\section*{The dynamically screened kernel of the Bethe--Salpeter equation}

\subsection*{Conventions and premises}

Set $\hbar=1$ and write $\mathrm{i}$ for the imaginary unit. The reference state is a closed shell at zero temperature with real spatial orbitals $\phi_p$. Indices $i,j$ label occupied orbitals, $a,b$ empty ones, and $p,q,r,s$ either kind. The integral $(pq|rs)$ is the spin-independent bare interaction between the densities $\phi_p\phi_q$ and $\phi_r\phi_s$. Frequency integrals run over the real axis, and $\eta$ is a positive infinitesimal.

\textbf{(P1)} The time-ordered Green's function is diagonal in the orbitals, with one pole of unit weight per orbital at a real quasiparticle energy $e_p$:
\begin{equation}
G_i(\omega)=\frac{1}{\omega-e_i-\mathrm{i}\eta},\qquad
G_a(\omega)=\frac{1}{\omega-e_a+\mathrm{i}\eta}.
\label{eq:G}
\end{equation}
The pair energies $\Delta_{ia}=e_a-e_i$ are positive.

\textbf{(P2)} The time-ordered screened interaction has a finite set of poles $\Omega_m>0$:
\begin{equation}
W_{pq,rs}(\omega)=(pq|rs)+\sum_m w_m(pq)\,w_m(rs)
\left[\frac{1}{\omega-\Omega_m+\mathrm{i}\eta}-\frac{1}{\omega+\Omega_m-\mathrm{i}\eta}\right].
\label{eq:W}
\end{equation}
The amplitudes $w_m(pq)=w_m(qp)$ are real and include the spin sum of the screening electrons.

\textbf{(P3)} The Bethe--Salpeter kernel consists of the bare exchange term and the direct term $-W$; the variation of $W$ with $G$ is dropped. In the Tamm--Dancoff form the pair amplitude is restricted to components $\chi_{ia}$ with the hole in an occupied orbital and the electron in an empty one. An excitation of energy $\Omega$ then solves
\begin{equation}
\chi_{ia}(\omega)=-\mathrm{i}\,G_a(\omega+\Omega)\,G_i(\omega)\sum_{jb}\int\frac{d\omega'}{2\pi}
\left[\kappa\,(ia|jb)-W_{ij,ab}(\omega-\omega')\right]\chi_{jb}(\omega'),
\label{eq:BSE}
\end{equation}
with $\kappa=2$ for singlets and $\kappa=0$ for triplets.

A fourth premise, on the frequency dependence of $\chi$, enters in Problem 2.

\subsection*{Problem 1. The free pair}

Integrate a product of two Green's functions over their common frequency. Then write the prefactor in \eqref{eq:BSE} as an energy denominator times a function of unit integral.

\paragraph{Solution.}
Each product falls off as $\omega^{-2}$, so the contour can be closed on either side. For two occupied orbitals both poles lie above the real axis, and for two empty orbitals both lie below. Closing on the side without poles gives zero in these two cases.

For one orbital of each kind and a real shift $z$, close above. The contour encloses $\omega=e_i+\mathrm{i}\eta$, and
\begin{equation}
\int\frac{d\omega}{2\pi}\,G_b(\omega+z)\,G_i(\omega)=\frac{\mathrm{i}}{z-\Delta_{ib}+2\mathrm{i}\eta}.
\label{eq:pair}
\end{equation}
The difference $G_a^{-1}(\omega+\Omega)-G_i^{-1}(\omega)=\Omega-\Delta_{ia}+2\mathrm{i}\eta$ does not depend on $\omega$. Partial fractions therefore give
\begin{equation}
-\mathrm{i}\,G_a(\omega+\Omega)\,G_i(\omega)=\frac{f_{ia}(\omega)}{\Omega-\Delta_{ia}+2\mathrm{i}\eta},\qquad
f_{ia}(\omega)=-\mathrm{i}\left[G_i(\omega)-G_a(\omega+\Omega)\right].
\label{eq:f}
\end{equation}
Integrating the first relation and comparing with \eqref{eq:pair} shows that $\int f_{ia}(\omega)\,d\omega/2\pi=1$.

\subsection*{Problem 2. Reduction to one frequency integral}

Define $X_{ia}=\int\chi_{ia}(\omega)\,d\omega/2\pi$. Find the shape of $\chi_{ia}(\omega)$ for a frequency-independent $W$. Impose this shape for the dynamical $W$ and derive a matrix equation for $X$.

\paragraph{Solution.}
If $W$ does not depend on frequency, the sum in \eqref{eq:BSE} does not depend on $\omega$. By \eqref{eq:f}, $\chi_{ia}$ is then proportional to $f_{ia}$, and the unit integral fixes the factor:
\begin{equation}
\chi_{ia}(\omega)=X_{ia}\,f_{ia}(\omega).
\label{eq:shape}
\end{equation}

\textbf{(P4)} For the dynamical $W$, the form \eqref{eq:shape} is used as an ansatz on the right of \eqref{eq:BSE}, and the equation is required to hold after integration over $\omega$.

Multiply \eqref{eq:BSE} by $\Omega-\Delta_{ia}+2\mathrm{i}\eta$, integrate over $\omega$ and let $\eta\to0$. The exchange term carries two unit integrals and is unchanged. The result is
\begin{equation}
\sum_{jb}A_{ia,jb}(\Omega)\,X_{jb}=\Omega\,X_{ia},\qquad
A_{ia,jb}(\Omega)=\Delta_{ia}\delta_{ij}\delta_{ab}+\kappa\,(ia|jb)-W^{\mathrm d}_{ij,ab}(\Omega),
\label{eq:A}
\end{equation}
where, with the transferred frequency $\nu=\omega-\omega'$,
\begin{equation}
W^{\mathrm d}_{ij,ab}(\Omega)=\int\frac{d\nu}{2\pi}\,W_{ij,ab}(\nu)\,B(\nu),\qquad
B(\nu)=\int\frac{d\omega}{2\pi}\,f_{ia}(\omega)\,f_{jb}(\omega-\nu).
\end{equation}
The product $f_{ia}f_{jb}$ has four terms. Those with $G_iG_j$ and $G_aG_b$ integrate to zero by Problem 1. The cross terms have the coefficient $-(-\mathrm{i})^2=1$, so
\begin{equation}
B(\nu)=\int\frac{d\omega}{2\pi}\left[G_b(\omega-\nu+\Omega)\,G_i(\omega)+G_a(\omega+\Omega)\,G_j(\omega-\nu)\right].
\end{equation}
Apply \eqref{eq:pair} with $z=\Omega-\nu$ to the first term and, after shifting $\omega$ by $\nu$, with $z=\Omega+\nu$ to the second. In terms of the detunings
\begin{equation}
d_{ib}=\Omega-(e_b-e_i),\qquad d_{ja}=\Omega-(e_a-e_j),
\end{equation}
this gives
\begin{equation}
W^{\mathrm d}_{ij,ab}(\Omega)=\frac{\mathrm{i}}{2\pi}\int d\nu\;W_{ij,ab}(\nu)
\left[\frac{1}{d_{ib}-\nu+2\mathrm{i}\eta}+\frac{1}{d_{ja}+\nu+2\mathrm{i}\eta}\right].
\label{eq:int}
\end{equation}
Each detuning combines the hole of one pair with the electron of the other.

\subsection*{Problem 3. The integral over the poles of $W$}

Evaluate \eqref{eq:int} with the interaction \eqref{eq:W}. Locate the poles of the result in $\Omega$ and show that $A(\Omega)$ is symmetric.

\paragraph{Solution.}
\emph{Bare term.} The two fractions in \eqref{eq:int} together fall off as $\nu^{-2}$. Close their sum below. The contour runs clockwise around $\nu=-d_{ja}-2\mathrm{i}\eta$, where the residue is 1. The factor is $(\mathrm{i}/2\pi)(-2\pi\mathrm{i})=1$, and the bare term contributes $(ij|ab)$.

\emph{Pole terms.} The bracket in \eqref{eq:W} falls off as $\nu^{-2}$, so the two fractions can be treated separately. The first has its pole above the axis. Close below, around $\nu=\Omega_m-\mathrm{i}\eta$, where $W$ has the residue $w_m(ij)w_m(ab)$. The contour factor is again 1, and mode $m$ contributes
\begin{equation}
\frac{w_m(ij)\,w_m(ab)}{d_{ib}-\Omega_m+3\mathrm{i}\eta}.
\end{equation}
The second fraction has its pole below the axis. Close above, around $\nu=-\Omega_m+\mathrm{i}\eta$, where $W$ has the residue $-w_m(ij)w_m(ab)$. The contour factor is now $(\mathrm{i}/2\pi)(2\pi\mathrm{i})=-1$. The two signs cancel, leaving
\begin{equation}
\frac{w_m(ij)\,w_m(ab)}{d_{ja}-\Omega_m+3\mathrm{i}\eta}.
\end{equation}
Add the pieces and let $\eta\to0$. Under (P1)--(P4), for real $\Omega$ at which no denominator vanishes, the result is Strinati's dynamically screened kernel:
\begin{equation}
\begin{split}
W^{\mathrm d}_{ij,ab}(\Omega)=(ij|ab)+\sum_m w_m(ij)\,w_m(ab)
\biggl[&\frac{1}{\Omega-(e_b-e_i)-\Omega_m}\\
&+\frac{1}{\Omega-(e_a-e_j)-\Omega_m}\biggr].
\end{split}
\label{eq:Wd}
\end{equation}
Its poles lie at $\Delta_{ib}+\Omega_m$ and $\Delta_{ja}+\Omega_m$, the energies of one pair plus one screening quantum. On the way from $jb$ to $ia$, the intermediate pair is $ib$ if the hole changes orbital first and $ja$ if the electron does.

Exchanging $ia$ with $jb$ swaps the two fractions and leaves the prefactors unchanged. Hence $A(\Omega)$ is real and symmetric. Because it depends on $\Omega$, the eigenvalue problem \eqref{eq:A} is nonlinear.

\subsection*{Problem 4. The static limit}

Find the condition under which \eqref{eq:Wd} returns the static interaction $W(0)$, and bound the difference.

\paragraph{Solution.}
At $\omega=0$, \eqref{eq:W} gives
\begin{equation}
W_{ij,ab}(0)=(ij|ab)-2\sum_m\frac{w_m(ij)\,w_m(ab)}{\Omega_m}.
\label{eq:static}
\end{equation}
If $d_{ib}$ and $d_{ja}$ are neglected against $\Omega_m$, each fraction in \eqref{eq:Wd} becomes $-1/\Omega_m$, and \eqref{eq:static} results. For the remainder, use
\begin{equation}
\frac{1}{d-\Omega_m}=-\frac{1}{\Omega_m}-\frac{d}{\Omega_m(\Omega_m-d)}
\end{equation}
in both fractions:
\begin{equation}
W^{\mathrm d}_{ij,ab}(\Omega)-W_{ij,ab}(0)=-\sum_m\frac{w_m(ij)\,w_m(ab)}{\Omega_m}
\left[\frac{d_{ib}}{\Omega_m-d_{ib}}+\frac{d_{ja}}{\Omega_m-d_{ja}}\right].
\label{eq:rem}
\end{equation}
Suppose that $|d_{ib}|$ and $|d_{ja}|$ are at most $\gamma\,\Omega_m$ for every $m$, with $\gamma<1$. Each fraction in \eqref{eq:rem} is then at most $\gamma/(1-\gamma)$ in magnitude, so
\begin{equation}
\left|W^{\mathrm d}_{ij,ab}(\Omega)-W_{ij,ab}(0)\right|\le\frac{\gamma}{1-\gamma}\sum_m\frac{2\,|w_m(ij)\,w_m(ab)|}{\Omega_m}.
\label{eq:bound}
\end{equation}
The static limit is thus a condition on the detunings. Setting $\Omega=0$ is a different operation: it gives the denominators $-(\Delta_{ib}+\Omega_m)$ and $-(\Delta_{ja}+\Omega_m)$. For $|\Omega|\to\infty$ the pole terms vanish and the kernel tends to the bare $(ij|ab)$.

\subsection*{Problem 5. Weight of a root and linearised solution}

Define the weight $Z$ of a root $\Omega_*$ of \eqref{eq:A} by writing the residue of $[\Omega-A(\Omega)]^{-1}$ there as $Z\,XX^{T}$, with $X^TX=1$. Find $Z$. Then estimate the root from a solution of the static problem.

\paragraph{Solution.}
Let $E(\Omega)$ be a nondegenerate eigenvalue of $A(\Omega)$ with $E(\Omega_*)=\Omega_*$ and $E'(\Omega_*)\ne1$. The singular part of the resolvent is $XX^T/[\Omega-E(\Omega)]$, so $Z=1/[1-E'(\Omega_*)]$. Read $W^{\mathrm d}$ as a matrix in the pair indices $ia$ and $jb$. Since $A$ is symmetric, the Hellmann--Feynman theorem gives $E'=-X^T(\partial_\Omega W^{\mathrm d})X$. Therefore
\begin{equation}
Z=\frac{1}{1+X^T\,\partial_\Omega W^{\mathrm d}(\Omega_*)\,X},
\label{eq:Z}
\end{equation}
where, from \eqref{eq:Wd},
\begin{equation}
\partial_\Omega W^{\mathrm d}_{ij,ab}=-\sum_m w_m(ij)\,w_m(ab)
\left[\frac{1}{(d_{ib}-\Omega_m)^2}+\frac{1}{(d_{ja}-\Omega_m)^2}\right].
\end{equation}
Now let $\Omega_{\mathrm{st}}$ and the normalised $X_{\mathrm{st}}$ solve \eqref{eq:A} with $W(0)$ in place of $W^{\mathrm d}$. Freeze the vector at $X_{\mathrm{st}}$ and project \eqref{eq:A} on it:
\begin{equation}
\Omega=\Omega_{\mathrm{st}}-X_{\mathrm{st}}^T\left[W^{\mathrm d}(\Omega)-W(0)\right]X_{\mathrm{st}}.
\end{equation}
Expanding the right side to first order in $\Omega-\Omega_{\mathrm{st}}$ and solving for $\Omega$ gives
\begin{equation}
\Omega_{\mathrm{lin}}=\Omega_{\mathrm{st}}-\frac{X_{\mathrm{st}}^T\left[W^{\mathrm d}(\Omega_{\mathrm{st}})-W(0)\right]X_{\mathrm{st}}}
{1+X_{\mathrm{st}}^T\,\partial_\Omega W^{\mathrm d}(\Omega_{\mathrm{st}})\,X_{\mathrm{st}}}.
\label{eq:lin}
\end{equation}

\subsection*{Problem 6. Orbitals of the asymmetric Hubbard dimer}

Two electrons occupy two sites $k=1,2$, with
\begin{equation}
H=-t\sum_\sigma\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right)
+\frac{V}{2}\,(n_2-n_1)+U\sum_k n_{k\uparrow}n_{k\downarrow},
\end{equation}
where $n_k=n_{k\uparrow}+n_{k\downarrow}$, $t>0$, $U>0$ and $V\ge0$. Treat the on-site interaction as spin independent,
\begin{equation}
(pq|rs)=U\sum_k\phi_p(k)\,\phi_q(k)\,\phi_r(k)\,\phi_s(k);
\label{eq:onsite}
\end{equation}
its equal-spin part adds nothing to $H$, by the Pauli principle. Find the restricted Hartree--Fock orbitals, their gap $\Delta_0$, and the integrals needed for the kernel.

\paragraph{Solution.}
There is one occupied and one empty orbital. Write
\begin{equation}
\phi_i=(\cos\theta,\ \sin\theta),\qquad \phi_a=(-\sin\theta,\ \cos\theta),\qquad
C=\cos2\theta,\qquad S=\sin2\theta.
\end{equation}
The mean site occupations are $1+C$ and $1-C$. Hartree and exchange terms together add $U/2$ times the occupation to each site energy, so the Fock matrix is
\begin{equation}
F=\frac{U}{2}\,\mathbf{1}-\frac12\begin{pmatrix}V-UC&2t\\2t&-(V-UC)\end{pmatrix}.
\end{equation}
The vectors $\phi_i$ and $\phi_a$ are its eigenvectors, with eigenvalues $(U-\Delta_0)/2$ and $(U+\Delta_0)/2$, if $\Delta_0C=V-UC$ and $\Delta_0S=2t$. Hence
\begin{equation}
\Delta_0=\frac{2t}{S},\qquad V=C\left(U+\frac{2t}{\sqrt{1-C^2}}\right).
\label{eq:scf}
\end{equation}
The right side of the second equation rises monotonically from zero to infinity on $0\le C<1$. Each $V$ therefore has one solution, and $V=0$ gives $C=0$. From \eqref{eq:onsite},
\begin{equation}
(ia|ia)=(ii|aa)=K=\frac{US^2}{2},\qquad (aa|ia)=-(ii|ia)=\frac{USC}{2}.
\label{eq:ints}
\end{equation}

\subsection*{Problem 7. The screening pole of the dimer}

Build $W$ in the random-phase approximation from the Hartree--Fock orbitals and gap, keeping both the resonant and the antiresonant part of the polarisation. Bring it to the form \eqref{eq:W} and find $W_{ii,aa}(0)$.

\paragraph{Solution.}
The transition density on the sites is the column vector $\rho$ with $\rho_k=\phi_i(k)\phi_a(k)$, that is $\rho=(S/2)(-1,\ 1)^T$. It obeys $U\rho^T\rho=K$. The polarisation is the integral of $-\mathrm{i}GG$ over the internal frequency. Use \eqref{eq:pair} for both time orderings and a factor 2 for spin. With $\eta$ suppressed,
\begin{equation}
P(\omega)=\Pi(\omega)\,\rho\rho^T,\qquad
\Pi(\omega)=2\left[\frac{1}{\omega-\Delta_0}-\frac{1}{\omega+\Delta_0}\right]=\frac{4\Delta_0}{\omega^2-\Delta_0^2}.
\end{equation}
Since $P$ has rank one, the Dyson equation $W=U\mathbf{1}+UPW$ in the site basis is solved by
\begin{equation}
W(\omega)=U\mathbf{1}+\frac{U^2\,\Pi}{1-K\Pi}\,\rho\rho^T
=U\mathbf{1}+\frac{4\Delta_0U^2}{\omega^2-\Omega_1^2}\,\rho\rho^T,\qquad
\Omega_1^2=\Delta_0^2+4\Delta_0K.
\label{eq:Wsite}
\end{equation}
There is one screening pole. Use
\begin{equation}
\frac{4\Delta_0}{\omega^2-\Omega_1^2}=\frac{2\Delta_0}{\Omega_1}\left[\frac{1}{\omega-\Omega_1}-\frac{1}{\omega+\Omega_1}\right]
\end{equation}
and contract \eqref{eq:Wsite} with the orbital densities. Comparison with \eqref{eq:W} gives $w_1(pq)=\sqrt{2\Delta_0/\Omega_1}\,(pq|ia)$. With \eqref{eq:ints},
\begin{equation}
w_1(aa)=-w_1(ii)=\lambda,\qquad \lambda=USC\sqrt{\frac{\Delta_0}{2\Omega_1}}.
\label{eq:lam}
\end{equation}
The product $w_1(ii)w_1(aa)$ equals $-\lambda^2$, and \eqref{eq:static} becomes
\begin{equation}
W_{ii,aa}(0)=K+\frac{2\lambda^2}{\Omega_1}.
\label{eq:W0}
\end{equation}
For $V>0$ screening thus strengthens the electron--hole attraction. In the site basis, \eqref{eq:Wsite} at $\omega=0$ lowers the on-site element by $U^2S^2\Delta_0/\Omega_1^2$ and creates an intersite element of the same size. The densities $\phi_i^2$ and $\phi_a^2$ put hole and electron on the same site with probability $S^2/2$ and on different sites with probability $1-S^2/2$. The net gain is $C^2$ times the intersite element, which is $2\lambda^2/\Omega_1$.

\subsection*{Problem 8. Excitations of the dimer}

Solve \eqref{eq:A} for the dimer. Keep the orbitals and $W$ of Problems 6 and 7, leave the quasiparticle gap $\Delta_{ia}$ arbitrary, and measure energies by $x=\Omega-\Delta_{ia}$. Find the roots, their weights, and the sign and weak-coupling size of the dynamical correction.

\paragraph{Solution.}
With one pair, $j=i$ and $b=a$, so both detunings equal $x$. The kernel \eqref{eq:Wd} is
\begin{equation}
W^{\mathrm d}_{ii,aa}=K+\frac{2\lambda^2}{\Omega_1-x},
\label{eq:Wdimer}
\end{equation}
which returns \eqref{eq:W0} at $x=0$. Equation \eqref{eq:A} reads
\begin{equation}
x=x_0-\frac{2\lambda^2}{\Omega_1-x},\qquad x_0=(\kappa-1)K.
\label{eq:x}
\end{equation}
Here $x_0=K$ for the singlet and $x_0=-K$ for the triplet. The gap $\Delta_{ia}$ has dropped out: changing it at fixed $W$ shifts all roots rigidly. The static kernel gives the single root
\begin{equation}
x_{\mathrm{st}}=x_0-\frac{2\lambda^2}{\Omega_1}.
\end{equation}
In the symmetric dimer $C=0$, hence $\lambda=0$, and the bare, static and dynamical kernels coincide.

For $V>0$, \eqref{eq:x} is the quadratic $(x-x_0)(x-\Omega_1)=2\lambda^2$, with roots
\begin{equation}
x_\pm=\frac{x_0+\Omega_1\pm Q}{2},\qquad Q=\sqrt{(\Omega_1-x_0)^2+8\lambda^2}.
\label{eq:roots}
\end{equation}
Both are real. Since $Q>|\Omega_1-x_0|$, they satisfy $x_-<\Omega_1<x_+$. The weights follow from \eqref{eq:Z}, with the quadratic used to eliminate $\lambda^2$:
\begin{equation}
Z_\pm=\left[1+\frac{2\lambda^2}{(x_\pm-\Omega_1)^2}\right]^{-1}
=\frac{x_\pm-\Omega_1}{2x_\pm-x_0-\Omega_1}
=\frac12\left[1\mp\frac{\Omega_1-x_0}{Q}\right].
\label{eq:Zpm}
\end{equation}
They add up to 1. For $\Omega_1>x_0$ the lower root has the larger weight and tends to $x_0$ as $\lambda\to0$. The upper root is then a satellite, which tends to the energy of the pair plus one screening quantum. Its detuning exceeds $\Omega_1$, so it violates the condition $\gamma<1$ of Problem 4.

\emph{Sign.} Subtract the static root from \eqref{eq:x}:
\begin{equation}
x_--x_{\mathrm{st}}=-\frac{2\lambda^2\,x_-}{\Omega_1(\Omega_1-x_-)},\qquad\text{or}\qquad
x_-=\frac{x_{\mathrm{st}}}{1+2\lambda^2/[\Omega_1(\Omega_1-x_-)]}.
\label{eq:shift}
\end{equation}
The last denominator exceeds 1. The dynamical kernel therefore moves the lower root of the dimer towards the quasiparticle gap, from either side.

\emph{Weak coupling.} Let $U\to0$ at fixed $t$ and $\theta$. Then $\Omega_1=\Delta_0+O(U)$, $2\lambda^2=U^2S^2C^2+O(U^3)$ and $x_-=x_0+O(U^2)$. With $\Delta_0=2t/S$, \eqref{eq:shift} gives
\begin{equation}
x_--x_{\mathrm{st}}=-(\kappa-1)\,\frac{U^3S^6C^2}{8t^2}+O(U^4).
\end{equation}
The leading correction is of third order in $U$ and opposite for singlet and triplet. Its factor $(1-C^2)^3C^2$ vanishes for the symmetric dimer and for full polarisation, $C\to1$, and peaks at $C=1/2$.

\subsection*{Problem 9. Numbers for a model dimer}

Take the assumed model parameters $t=1$ eV, $U=3$ eV and $V=3$ eV. Compare the static, linearised and dynamical solutions, and check the bound \eqref{eq:bound}.

\paragraph{Solution.}
Equation \eqref{eq:scf} gives $C=0.555$, $S=0.832$ and $\Delta_0=2.404$ eV. From \eqref{eq:ints}, \eqref{eq:Wsite} and \eqref{eq:lam},
\begin{equation}
K=1.038\ \mathrm{eV},\qquad \Omega_1=3.970\ \mathrm{eV},\qquad \lambda=0.762\ \mathrm{eV}.
\end{equation}
Static screening raises the direct term from $K$ to $W_{ii,aa}(0)=1.330$ eV. The table follows from \eqref{eq:lin}, \eqref{eq:Wdimer}, \eqref{eq:roots} and \eqref{eq:Zpm}, with $x_{\mathrm{lin}}=\Omega_{\mathrm{lin}}-\Delta_{ia}$ and $\gamma=|x_-|/\Omega_1$.

\begin{center}
\begin{tabular}{lrr}
\hline
 & singlet & triplet\\
\hline
$x_{\mathrm{st}}$ (eV) & $0.7451$ & $-1.3305$\\
$x_{\mathrm{lin}}$ (eV) & $0.6843$ & $-1.2599$\\
$x_-$ (eV) & $0.6842$ & $-1.2600$\\
$Z_-$ & $0.903$ & $0.959$\\
$x_+$ (eV) & $4.324$ & $4.192$\\
$Z_+$ & $0.097$ & $0.041$\\
$W^{\mathrm d}_{ii,aa}$ at $x_-$ (eV) & $1.391$ & $1.260$\\
$x_--x_{\mathrm{st}}$ (meV) & $-60.9$ & $70.5$\\
$\gamma$ & $0.172$ & $0.317$\\
bound \eqref{eq:bound} (meV) & $60.9$ & $136.1$\\
\hline
\end{tabular}
\end{center}

By \eqref{eq:A}, the shift $x_--x_{\mathrm{st}}$ equals $W_{ii,aa}(0)-W^{\mathrm d}_{ii,aa}$, so the bound applies to it directly. The singlet has positive detuning and attains the bound. The triplet has negative detuning and stays below it. In both cases the linearised solution reproduces the shift to better than one percent.

The dynamical shift $x_--x_{\mathrm{st}}$ is plotted against the asymmetry $V$ at fixed $t=1$ eV and $U=3$ eV, together with its linearised estimate $x_{\mathrm{lin}}-x_{\mathrm{st}}$, which is indistinguishable from it on this scale. The shift is negative for the singlet and positive for the triplet throughout. It vanishes for the symmetric dimer, where $\lambda=0$, is largest in magnitude at intermediate $V$, and fades as the dimer approaches full polarisation.

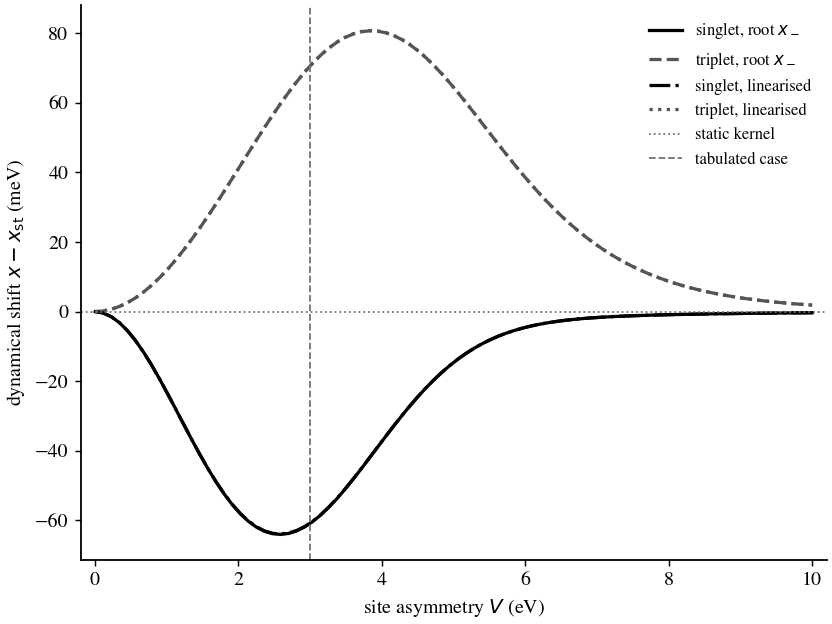

With the further assumption $\Delta_{ia}=\Delta_0$, the main singlet lies at $\Omega=3.089$ eV and the main triplet at $\Omega=1.144$ eV. The dynamical kernel lowers the singlet and raises the triplet. It reduces their splitting in this model from the static value $US^2=2.076$ eV to $1.944$ eV, and it moves $9.7$ percent of the singlet weight and $4.1$ percent of the triplet weight into the satellites.